## Appendix: Finite oxide thickness in the Mauri limit of exchange bias

**Model.** An antiferromagnet with stiffness $A$ and uniaxial anisotropy $K$ occupies $0<z<t$. Its Néel vector lies in the film plane at an angle $\phi(z)$ to the easy axis. At $z=0$ it couples with strength $J>0$ to an isotropic, uniform ferromagnet of magnetisation $M$, thickness $t_F$ and in-plane angle $\beta$. With $\alpha=\phi(0)$ and a field $H$ opposite to the direction $\phi=0$, the energy per area is

$$E=\int_0^t\left(A\phi'^2+K\sin^2\phi\right)dz-J\cos(\beta-\alpha)+\mu_0Mt_FH\cos\beta .$$

We exclude thermal fluctuations and follow the equilibrium branch connected continuously to $\phi=\beta=0$. The bias is defined as the field at which $\beta=\pi/2$. Write $\delta=\sqrt{A/K}$, $S=2\sqrt{AK}$ and $r=J/S$.

**Where the thickness enters.** Varying $\alpha$ and $\beta$ gives, at $\beta=\pi/2$,

$$\mu_0Mt_FH=J\cos\alpha=-2A\phi'(0). \tag{1}$$

The back surface is taken as free, so $\phi'(t)=0$. With $\phi_b=\phi(t)$, the bulk equation $2A\phi''=K\sin2\phi$ has the first integral

$$\delta^2\phi'^2=\sin^2\phi-\sin^2\phi_b . \tag{2}$$

Equations (1) and (2) give $J^2\cos^2\alpha=S^2(\cos^2\phi_b-\cos^2\alpha)$, hence

$$H=H_\infty\cos\phi_b,\qquad H_\infty=\frac{JS}{\mu_0Mt_F\sqrt{J^2+S^2}} . \tag{3}$$

Mauri's result $H_\infty$ follows from the assumption of a semi-infinite antiferromagnet, which sets $\phi_b=0$. A rotation of the back surface lowers the bias, so the bound $H<S/(\mu_0Mt_F)$ survives at finite thickness.

**First correction.** Let $s=\sin\phi_b$. Separate the variables in (2) and substitute $\cos\phi=\cos\phi_b/\sqrt{1+w^2}$. By (1) and (3) the interface lies at $w=r$, so

$$\frac{t}{\delta}=\int_0^r\frac{dw}{\sqrt{(1+w^2)(w^2+s^2)}} . \tag{4}$$

The integral falls monotonically from infinity at $s\to0$ to $\arctan r$ at $s=1$. It therefore fixes a single $s$ for $t>\delta\arctan r$.

For $s\ll\min(1,r)$, split $(1+w^2)^{-1/2}$ into $1$ and a remainder. The first part gives $\operatorname{arsinh}(r/s)\simeq\ln(2r/s)$. The remainder converges at $s=0$, where it gives $\ln[2/(1+\sqrt{1+r^2})]$. Their sum yields

$$s\simeq4q\,e^{-t/\delta},\qquad q=\frac{r}{1+\sqrt{1+r^2}},$$

so the condition on $s$ is met for $e^{-t/\delta}\ll1$. Expanding $\cos\phi_b\simeq1-s^2/2$ in (3) gives

$$H\simeq H_\infty(1-\varepsilon),\qquad \varepsilon=8\left(\frac{J}{S+\sqrt{J^2+S^2}}\right)^2e^{-2t/\delta}. \tag{5}$$

The prefactor of the exponential rises from $2J^2/S^2$ at weak coupling towards $8$ at strong coupling.

**Size for a NiO/NiFe model.** The oxide thickness is $t=$ 50 nm. For its stiffness we assume the scale $A=k_BT_N/a$. The compiled NiO values $T_N=$ 523 K (Fischer 2009) and cubic lattice constant $a=$ 4.171 Å (Liu 2019) then give $A=$ 1.73 × 10⁻¹¹ J/m. We further assume $J=$ 0.5 mJ/m², $M=$ 8 × 10⁵ A/m and $t_F=$ 10 nm for the NiFe layer, and three values of $K$. The results below belong to this model. The last column comes from solving (4) numerically and inserting $s$ in (3).

| Assumed $K$ (J/m³) | $\delta$ (nm) | $S$ (mJ/m²) | $\mu_0H_\infty$ (mT) | $\varepsilon$ (%) | $1-H/H_\infty$ (%) |
|---|---|---|---|---|---|
| 2 × 10⁴ | 29.4 | 1.18 | 57.5 | 1.11 | 1.20 |
| 5 × 10⁴ | 18.6 | 1.86 | 60.4 | 0.0646 | 0.0653 |
| 10⁵ | 13.2 | 2.63 | 61.4 | 0.00355 | 0.00355 |

In each row the first correction accounts for more than nine tenths of the reduction. The reduction is largest for the softest oxide, where $t/\delta=$ 1.70 and the finite thickness lowers $\mu_0H$ by 0.69 mT from 57.5 mT.

The plot below follows the reduction $1-H/H_\infty$ as the oxide thickness varies, comparing the full solution of (3) and (4) with the first correction $\varepsilon$ for the three values of $K$, at fixed $A$ and $J=$ 0.5 mJ/m². For a thick oxide the full curves merge with the straight lines $\varepsilon\propto e^{-2t/\delta}$. For a thin one $\varepsilon$ underestimates the reduction, most strongly for the softest oxide as $t$ approaches $\delta\arctan r=$ 11.8 nm.

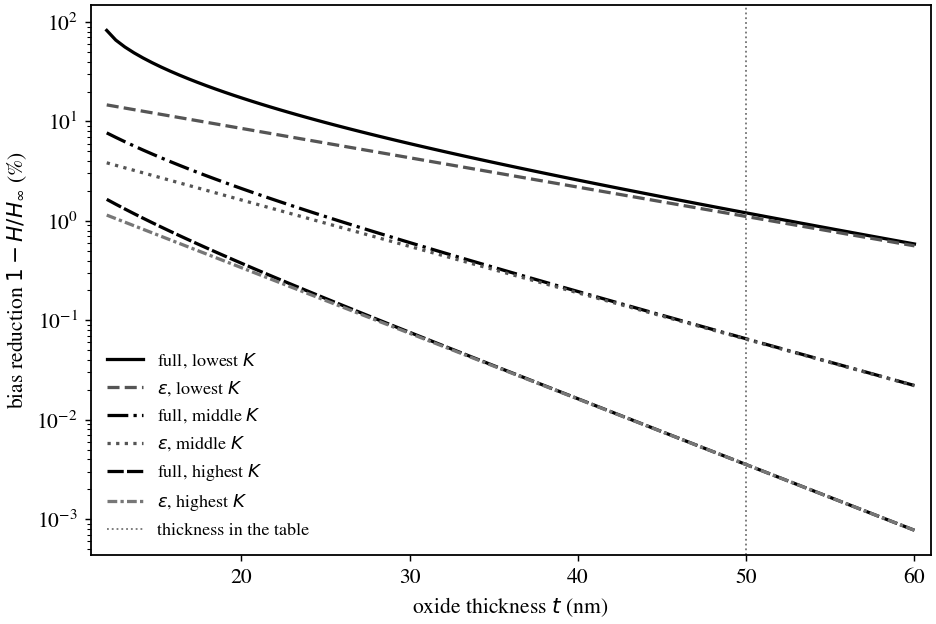

